\section*{How pressure acts on outer-sphere electron transfer}

\subsection*{1. From free energy to volume}

Take a self-exchange reaction between two spherical reactants of radii $r_1$ and $r_2$, with centres a distance $\sigma>r_1+r_2$ apart, in a continuum of optical permittivity $\varepsilon_{op}>1$ and static permittivity $\varepsilon_s>\varepsilon_{op}$ (both relative). Energies are molar, and $e$ is the elementary charge. The rate constant is $k=Z\exp(-\Delta G^*/RT)$. The prefactor $Z$, the radii and the inner-shell barrier are taken as independent of pressure. The solvent part of the barrier is a quarter of the Marcus reorganization energy $\lambda_o$:
\begin{equation}
\Delta G^*_{os}=\frac{\lambda_o}{4}=\frac{N_Ae^2}{16\pi\varepsilon_0}\left(\frac1{2r_1}+\frac1{2r_2}-\frac1\sigma\right)\gamma,\qquad \gamma=\frac1{\varepsilon_{op}}-\frac1{\varepsilon_s}.
\end{equation}
The activation volume is $\Delta V^*=(\partial\Delta G^*/\partial P)_T$. Let $\beta=(\partial\ln\rho/\partial P)_T$ be the compressibility, and let $\sigma$ scale as $\rho^{-1/3}$.

\textbf{Predict:} does the shrinking of $\sigma$ raise or lower the barrier?

Since $d\sigma/dP=-\beta\sigma/3$, the term $-1/\sigma$ becomes more negative, so the barrier falls:
\begin{equation}
\Delta V^*_{os}=\frac{N_Ae^2}{16\pi\varepsilon_0}\left[\left(\frac1{2r_1}+\frac1{2r_2}-\frac1\sigma\right)\frac{d\gamma}{dP}-\frac{\beta}{3\sigma}\gamma\right].
\end{equation}

\subsection*{2. Dimensional analysis}

Two closures turn $d\gamma/dP$ into a multiple of $\beta$. The Lorentz--Lorenz law with constant molecular polarizability gives $d\varepsilon_{op}/dP=\beta(\varepsilon_{op}-1)(\varepsilon_{op}+2)/3$. For the static permittivity, define $s=(\partial\ln\varepsilon_s/\partial\ln\rho)_T$.

\textbf{Predict:} which combination of $N_Ae^2/\varepsilon_0$, $\beta$ and a length is a molar volume?

Energy per mole times compressibility is volume per mole. With $1/r=(1/r_1+1/r_2)/2$ and $t=r/\sigma$,
\begin{equation}
\Delta V^*_{os}=-V_rB,\qquad V_r=\frac{N_Ae^2\beta}{16\pi\varepsilon_0r},\qquad B=(1-t)A+\frac{t\gamma}{3},
\end{equation}
\begin{equation}
A=a-\frac{s}{\varepsilon_s},\qquad a=\frac{(\varepsilon_{op}-1)(\varepsilon_{op}+2)}{3\varepsilon_{op}^2}.
\end{equation}
The harmonic mean $r$ does not exceed the arithmetic mean, so $t<1/2$. At fixed $t$, $\varepsilon_{op}$, $\varepsilon_s$ and $s$, the volume is proportional to $\beta$ and inversely proportional to the common length scale.

\subsection*{3. Limits and crossovers}

\textbf{Separation.} For distant reactants, $B=A+t(\gamma/3-A)$, so the leading correction is linear in $t$. Near contact, with $t=1/2-\tau$, $B=(A+\gamma/3)/2+\tau(A-\gamma/3)$. For $A>0$ the dielectric and separation parts are equal at
\begin{equation}
t^*=\frac{A}{A+\gamma/3}.
\end{equation}

\textbf{Static permittivity.} Collecting powers of $1/\varepsilon_s$ gives
\begin{equation}
B=B_\infty-\frac{C}{\varepsilon_s},\qquad B_\infty=(1-t)a+\frac{t}{3\varepsilon_{op}},\qquad C=(1-t)s+\frac t3.
\end{equation}
Large $\varepsilon_s$ leaves $B_\infty$, with leading correction $-C/\varepsilon_s$. At the lower end, $\varepsilon_s=\varepsilon_{op}+\delta$ with small $\delta$ gives $B\approx(1-t)(a-s/\varepsilon_{op})+C\delta/\varepsilon_{op}^2$. At fixed $s>0$, $B$ changes sign at $\varepsilon_s^*=C/B_\infty$, provided this exceeds $\varepsilon_{op}$.

\textbf{Static density exponent.} $B$ is linear in $s$:
\begin{equation}
B=\frac{1-t}{\varepsilon_s}(s^*-s),\qquad s^*=\frac{\varepsilon_sB_\infty-t/3}{1-t}.
\end{equation}
For $s\ll s^*$ the relative correction is $-s/s^*$. For $s\gg s^*$, $B$ approaches $-(1-t)s/\varepsilon_s$, with relative correction $-s^*/s$.

\textbf{Optical permittivity.} \textbf{Predict:} does $B$ keep growing as $\varepsilon_{op}$ grows?

Write $B_\infty$ in powers of $1/\varepsilon_{op}$:
\begin{equation}
B_\infty=\frac13\left[(1-t)+\frac1{\varepsilon_{op}}-\frac{2(1-t)}{\varepsilon_{op}^2}\right].
\end{equation}
For $\varepsilon_{op}=1+\delta$ with small $\delta$, $B_\infty\approx t/3+(1-4t/3)\delta$. For large $\varepsilon_{op}$, $B_\infty\approx(1-t)/3+1/(3\varepsilon_{op})$. The rise turns into a fall at $\varepsilon_{op}=4(1-t)$, where the derivative vanishes, if the fixed $\varepsilon_s$ lies above that value.

\subsection*{4. Charged reactants and added salt}

Bringing charges $z_1e$ and $z_2e$ together adds a work term to $\Delta G^*$. In linearized Debye--H\"uckel theory with closest approach $\sigma$,
\begin{equation}
w=\frac{N_Az_1z_2e^2}{4\pi\varepsilon_0\varepsilon_s\sigma(1+x)},\qquad x=\kappa\sigma,\qquad \kappa^2=\frac{2N_Ae^2I}{\varepsilon_0\varepsilon_sk_BT}.
\end{equation}
The ionic strength $I$, in moles per volume, scales as $\rho$. Then $\kappa\sigma$ scales as $\rho^{1/6}\varepsilon_s^{-1/2}$, and differentiation gives
\begin{equation}
\Delta V^*_w=V_C\,h(x),\qquad V_C=\frac{N_Az_1z_2e^2\beta}{4\pi\varepsilon_0\varepsilon_s\sigma}\left(\frac13-s\right),\qquad h(x)=\frac{2+x}{2(1+x)^2}.
\end{equation}
This single expression contains the Coulomb and the Debye--H\"uckel terms. The sum $\Delta V^*_{os}+\Delta V^*_w$ is the total activation volume under the stated premises.

\textbf{Predict:} how does salt weaken this volume at small and at large $x$?

For little salt $h\approx1-3x/2$; for much salt $h\approx(1-1/x^2)/(2x)$. Setting $h=1/2$ gives $x^2+x-1=0$, so half the Coulomb volume remains at $x=(\sqrt5-1)/2$. The sign of $V_C$ changes at $s=1/3$.

\subsection*{5. Numbers for a metallocene model}

Consider a model of ferrocene/ferrocenium exchange in acetonitrile. Every material parameter is assumed: $r=0.38$ nm, $\sigma=0.8$ nm, $\varepsilon_{op}=1.8$, $\varepsilon_s=36$, $s=1$ and $\beta=1.0$ GPa$^{-1}$. The temperature is 298 K.

\textbf{Predict:} what do the charges 0 and $+1$ do to the work term?

Because $z_1z_2=0$, it vanishes at every ionic strength in this theory. The scale is $V_r=91.4$ cm$^3$/mol and $B=0.233$, so
\begin{equation}
\Delta V^*=\Delta V^*_{os}=-21.3\ \mathrm{cm^3/mol}.
\end{equation}
The dielectric part is $-13.7$ cm$^3$/mol and the separation part $-7.64$ cm$^3$/mol. Their crossover $t^*=0.618$ lies beyond the contact bound $1/2$, so the dielectric part leads at every allowed separation for these permittivities and this $s$.

The other crossovers are $\varepsilon_s^*=2.71$, $s^*=17.0$ and, for the optical maximum, $\varepsilon_{op}=2.10$. The model lies above the first and below the other two. Holding $\Delta V^*$ constant, a pressure increase of 100 MPa multiplies $k$ by 2.36.

How does the static permittivity set the sign and size of the activation volume? The figure shows $\Delta V^*_{os}$ and its two parts against $\varepsilon_s$, with $r=0.38$ nm, $\sigma=0.8$ nm, $\varepsilon_{op}=1.8$, $s=1$ and $\beta=1.0$ GPa$^{-1}$ held fixed. The total is positive below $\varepsilon_s^*=2.71$, where the positive dielectric part outweighs the negative separation part, and at large $\varepsilon_s$ it levels off towards $-V_rB_\infty=-23.0$ cm$^3$/mol.

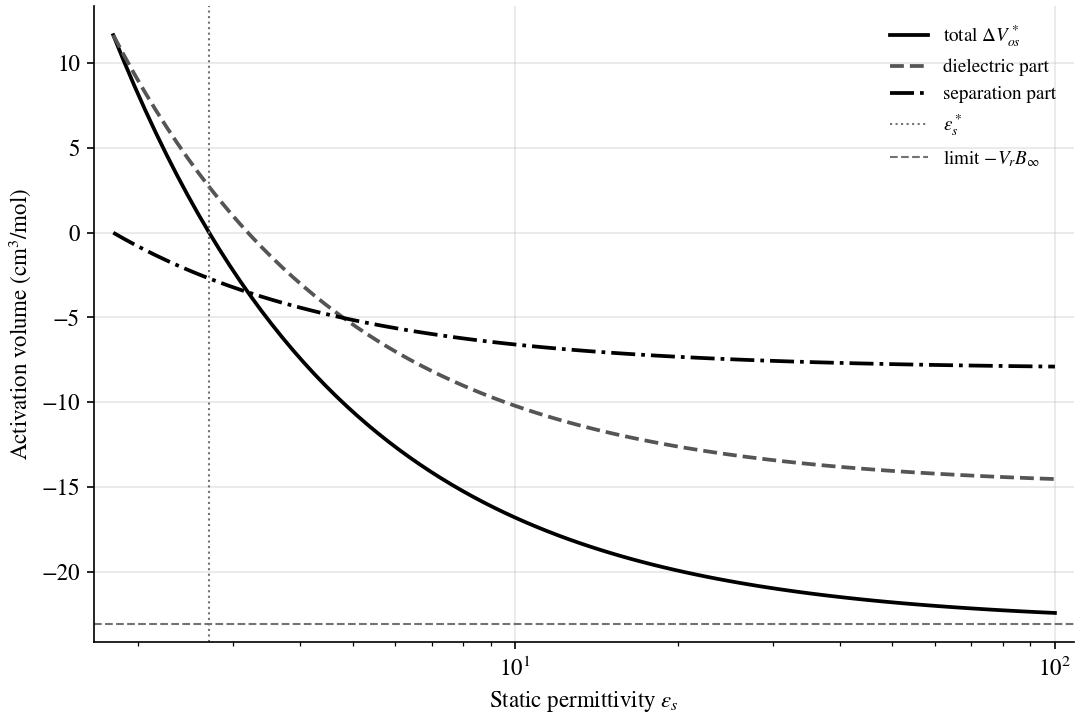

For comparison, change the charges to $+1$ and $+2$ and keep the other parameters. Then $V_C=-6.43$ cm$^3$/mol, and half of it remains at $I=25.3$ mol/m$^3$.

\subsection*{6. From self-exchange to a cross reaction}

Let couples 1 and 2 react with each other, with standard reaction free energy $\Delta G^0_{12}$ and volume $\Delta V^0_{12}$. Omit work terms, use the same $Z$ for all three reactions, and set $\lambda_{12}=(\lambda_{11}+\lambda_{22})/2$. With $y=\Delta G^0_{12}/\lambda_{12}$, the Marcus barrier is $\Delta G^*_{12}=\lambda_{12}(1+y)^2/4$.

\textbf{Predict:} which volume carries the first correction in $y$?

Differentiation, with $\lambda_{12}=2(\Delta G^*_{11}+\Delta G^*_{22})$, gives
\begin{equation}
\Delta V^*_{12}=\frac{1-y^2}{2}\left(\Delta V^*_{11}+\Delta V^*_{22}\right)+\frac{1+y}{2}\Delta V^0_{12}.
\end{equation}
For $|y|\ll1$ this becomes the additive cross relation
\begin{equation}
\Delta V^*_{12}\approx\frac12\left(\Delta V^*_{11}+\Delta V^*_{22}+\Delta V^0_{12}\right),
\end{equation}
with first correction $y\Delta V^0_{12}/2$. The linear and quadratic corrections have equal size at $|y|=|\Delta V^0_{12}/(\Delta V^*_{11}+\Delta V^*_{22})|$. At the ends of the range, $y=-1$ gives zero and $y=1$ gives $\Delta V^0_{12}$.

In $k_{12}=(k_{11}k_{22}K_{12}f)^{1/2}$, where $K_{12}$ is the equilibrium constant, the same barrier gives $f=\exp(-\lambda_{12}y^2/2RT)$. When $\lambda_{12}\geq2RT$, $f$ near 1 therefore forces $|y|$ to be small.

Give the metallocene model a partner with an equal self-exchange volume, and assume $\Delta V^0_{12}=10$ cm$^3$/mol and $y=0.2$. The additive relation gives $-16.3$ cm$^3$/mol and the full expression $-14.5$ cm$^3$/mol. The two corrections would be equal in size at $|y|=0.235$, so here the linear one is larger.